## Junction-capacitance error in open-circuit decay lifetimes

### Statement

A forward-biased junction diode is disconnected at $t=0$, and its voltage $V(t)$ is recorded. Let $Q$ be the stored minority charge and $C_j$ the depletion capacitance, both per unit area. Let $\tau$ be the recombination lifetime of $Q$, and put

$$\varphi=\frac{m k T}{q},\qquad Q=Q_s e^{V/\varphi},\qquad C_d=\frac{dQ}{dV}=\frac{qQ}{mkT}.$$

The lifetime inferred from the ideal voltage slope is

$$\tau_{\rm app}\equiv-\frac{\varphi}{dV/dt}=\tau\left(1+\frac{C_j}{C_d}\right).\tag{1}$$

If $C_j$ stays above a positive bound, $\tau_{\rm app}/\tau$ grows without limit as $Q\to0$ in the exponential law.

The smallest model that shows this has one charge store $Q$ and one constant capacitance $C_j$. With $z=C_j/C_d$ and $z_0=z(0)$, its solution is

$$z(t)=W\!\left(z_0e^{z_0+t/\tau}\right),\qquad V(t)=V_0-\varphi\ln\frac{z(t)}{z_0},\qquad \tau_{\rm app}(t)=\tau\,[1+z(t)],\tag{2}$$

where $W$ is the principal Lambert function, defined for positive argument by $We^{W}=x$.

### Premises and conventions

- $q>0$ is the elementary charge, and $V>0$ is forward bias. Current into the p-side terminal is positive.
- The terminals carry no current after $t=0$, so $V$ is the junction voltage without a resistive drop.
- $Q$ follows $V$ without delay, and recombination removes charge at the rate $Q/\tau$ with constant $\tau$. No other recombination path is included.
- The equilibrium charge $Q_s$ is dropped from the excess charge $Q-Q_s$, which requires $Q\gg Q_s$. The limit $Q\to0$ is therefore a formal limit of the exponential law; at fixed $Q_s>0$ it lies outside this premise.
- Equation (1) allows $C_j$ to depend on $V$. Equation (2) takes it constant.

### Proof of the general relation

Current entering the p-side terminal supplies three things: growth of the stored charge, recombination, and the charge that narrows the depletion layer. The last contribution is $C_j\,dV$ for a voltage change $dV$. Hence

$$I=\frac{dQ}{dt}+\frac{Q}{\tau}+C_j\frac{dV}{dt}.$$

Setting $I=0$ and using $dQ/dt=C_d\,dV/dt$ gives

$$(C_d+C_j)\frac{dV}{dt}=-\frac{Q}{\tau}.$$

Since $Q=\varphi C_d$,

$$-\frac{dV}{dt}=\frac{\varphi}{\tau}\,\frac{C_d}{C_d+C_j},$$

and dividing $\varphi$ by this slope gives (1).

The sign has a direct meaning. While $V$ falls, the term $-C_j\,dV/dt$ is positive: the widening depletion layer releases carriers that replace part of the recombining charge. The voltage therefore falls more slowly than it would with $C_j=0$, and $\tau_{\rm app}>\tau$.

If $C_j\ge C_{\min}>0$, then $\tau_{\rm app}/\tau\ge1+C_{\min}\varphi/Q$. The right-hand side grows without limit as $Q\to0$, which proves the divergence.

### Closed solution of the smallest model

For constant $C_j$, the ratio $z=C_j\varphi/Q$ varies as $e^{-V/\varphi}$. Therefore

$$\frac{dz}{dt}=-\frac{z}{\varphi}\frac{dV}{dt}=\frac{1}{\tau}\,\frac{z}{1+z}.$$

Separating the variables and integrating from $z_0$ gives

$$\frac{t}{\tau}=\int_{z_0}^{z}\frac{1+x}{x}\,dx=z-z_0+\ln\frac{z}{z_0}.\tag{3}$$

Exponentiation turns this into $ze^{z}=z_0e^{z_0+t/\tau}$, whose solution is the first part of (2). The voltage follows from $z/z_0=e^{(V_0-V)/\varphi}$.

Two consequences follow from (3).

**Time window.** Let $\varepsilon$ be a tolerated fractional excess of $\tau_{\rm app}$ over $\tau$, with $\varepsilon>z_0$. It is reached when $z=\varepsilon$, at

$$t_\varepsilon=\tau\left(\varepsilon-z_0+\ln\frac{\varepsilon}{z_0}\right).\tag{4}$$

**Late times.** As $z\to\infty$, equation (3) gives $t/(\tau z)\to1$, because $\ln z/z\to0$. Hence $\tau_{\rm app}/t\to1$. To leading order the apparent lifetime is then the elapsed time, whatever the value of $\tau$.

### A 4H-SiC diode model

Take an n-type drift region at $T=$ 500 K. The band gap is $E_g=$ 3.26 eV (compiled value, Deguchi 2016, temperature not stated). The other parameters are assumed:

- effective density of states $N=\sqrt{N_cN_v}=$ 2 × 10¹⁹ cm$^{-3}$ at 300 K, scaling as $T^{3/2}$ for parabolic bands;
- fully ionised donor density $N_D=$ 10¹⁵ cm$^{-3}$;
- neutral drift thickness $d=$ 50 µm with a uniform hole density $p$;
- constant depletion capacitance $C_j=$ 10 nF/cm$^2$ and lifetime $\tau=$ 2 µs.

For nondegenerate carriers and flat quasi-Fermi levels, $np=N^2e^{-(E_g-qV)/kT}$. Low-level injection means $p\ll N_D$, so $n=N_D$ and

$$Q=qd\,p=\frac{qdN^2}{N_D}\,e^{-(E_g-qV)/kT}.\tag{5}$$

The exponent fixes $m=1$, so $\varphi=$ 43.1 mV.

The decay starts from $V_0=$ 2.15 V. Equation (5) gives $p=$ 1.20 × 10¹³ cm$^{-3}$ and $Q=$ 9.62 nC/cm$^2$. The ratio $p/N_D$ is 0.0120, and it falls during the decay. The initial capacitance ratio is $z_0=$ 0.0448.

Equation (2) then gives:

| $t/\tau$ | $V$ (V) | $C_d$ (nF/cm²) | $C_j/C_d$ | $\tau_{\rm app}$ (µs) |
|---:|---:|---:|---:|---:|
| 0 | 2.150 | 223 | 0.0448 | 2.09 |
| 1 | 2.110 | 88.0 | 0.114 | 2.23 |
| 2 | 2.073 | 37.7 | 0.266 | 2.53 |
| 4 | 2.018 | 10.3 | 0.970 | 3.94 |
| 6 | 1.983 | 4.62 | 2.17 | 6.33 |
| 8 | 1.960 | 2.74 | 3.65 | 9.29 |

In the last row, $p$ still exceeds its equilibrium value by a factor of 5.76 × 10¹⁹. The premise $Q\gg Q_s$ therefore holds throughout the table.

For $\varepsilon=$ 0.1, equation (4) gives a window of 1.72 µs. The apparent lifetime reaches twice the true one, $\varepsilon=1$, at 8.12 µs.

### Comparison with the general statement

The model can be compared with (1) by obtaining the two sides separately. At $t=4\tau$, differentiating the closed voltage curve gives a slope of −10.9 mV/µs. Dividing $-\varphi$ by this slope gives $\tau_{\rm app}=$ 3.94 µs.

For the other side, the voltage at the same instant gives the stored charge through (5), and hence $C_d=qQ/kT=$ 10.3 nF/cm$^2$. The general expression $\tau(1+C_j/C_d)$ is then 3.94 µs. The two values agree, as the proof requires.

A slope taken as a chord from $0$ to $t$ gives a different average. From (3), $V_0-V=\varphi(t/\tau+z_0-z)$, so

$$\tau_{\rm chord}=\frac{\varphi t}{V_0-V}=\frac{\tau}{1-(z-z_0)\tau/t}.$$

Its reciprocal is the time average of $1/\tau_{\rm app}$, because $1/\tau_{\rm app}$ is proportional to the local slope. For $t=8\tau$ the chord gives 3.64 µs, while the local slope at the end gives 9.29 µs.

The local-slope and chord lifetimes are compared with the true lifetime $\tau=$ 2 µs as functions of $t/\tau$, for the diode at $T=$ 500 K with $V_0=$ 2.15 V and $C_j=$ 10 nF/cm$^2$. Both start slightly above $\tau$ and rise, but the chord value rises much more slowly because it retains the early part of the decay, where the error is small.

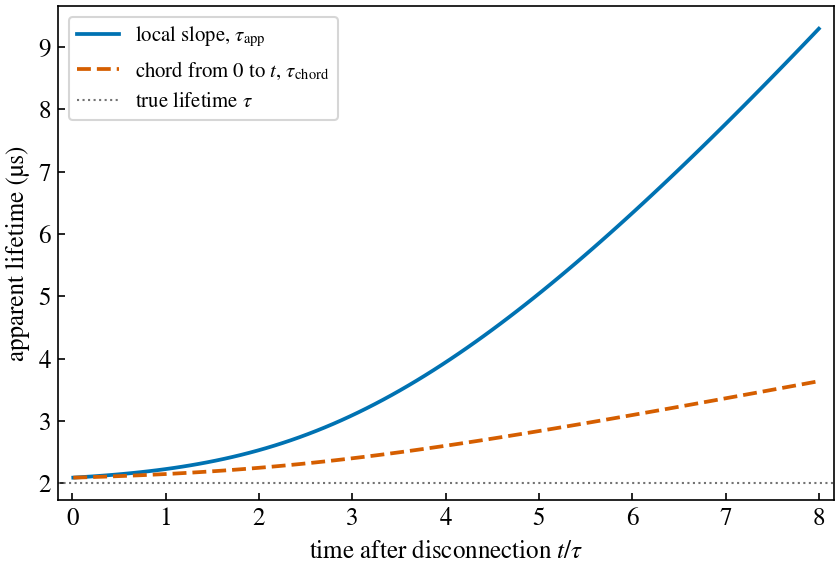

### Effect of temperature at equal voltage

In (5), $N^2\propto T^3$, while $\varphi\propto T$. With $E_g$, $N_D$ and $d$ held fixed,

$$C_d\propto T^2e^{-(E_g-qV)/kT},\qquad \frac{\partial\ln C_d}{\partial\ln T}\bigg|_V=2+\frac{E_g-qV}{kT}.$$

This derivative is positive for $qV<E_g$. At equal voltage and equal $C_j$, the hotter diode has the larger diffusion capacitance and the smaller fractional lifetime error.

The same model at 450 K, with unchanged $E_g$, $C_j$ and $\tau$, shows the effect at $V=$ 2.15 V:

| $T$ (K) | $Q$ (nC/cm²) | $C_j/C_d$ | $\tau_{\rm app}$ (µs) |
|---:|---:|---:|---:|
| 450 | 0.400 | 0.968 | 3.94 |
| 500 | 9.62 | 0.0448 | 2.09 |

The comparison depends on holding the voltage fixed. At equal stored charge, $C_j/C_d=C_jkT/(qQ)$ is proportional to $T$, so the hotter diode has the larger error. The gain at equal voltage comes from the larger $Q$, which outweighs the factor $T$.

### Recovering the lifetime

For constant $C_j$, equation (2) makes $\tau_{\rm app}$ a linear function of $e^{-V/\varphi}$:

$$\tau_{\rm app}=\tau+\tau z_0e^{(V_0-V)/\varphi}.$$

The intercept at $e^{-V/\varphi}=0$ is $\tau$. Two local slopes, taken at voltages $V_a>V_b$, therefore suffice. With $s=e^{(V_a-V_b)/\varphi}$, the ratios obey $z_b=sz_a$, and elimination of $z_a$ gives

$$\tau=\frac{s\,\tau_{{\rm app},a}-\tau_{{\rm app},b}}{s-1}.\tag{6}$$

Neither $C_j$ nor $Q$ has to be known separately. The table rows at $t=2\tau$ and $t=6\tau$ have apparent lifetimes of 2.53 µs and 6.33 µs, with $s=$ 8.16. Equation (6) returns $\tau=$ 2 µs, the lifetime put into the model.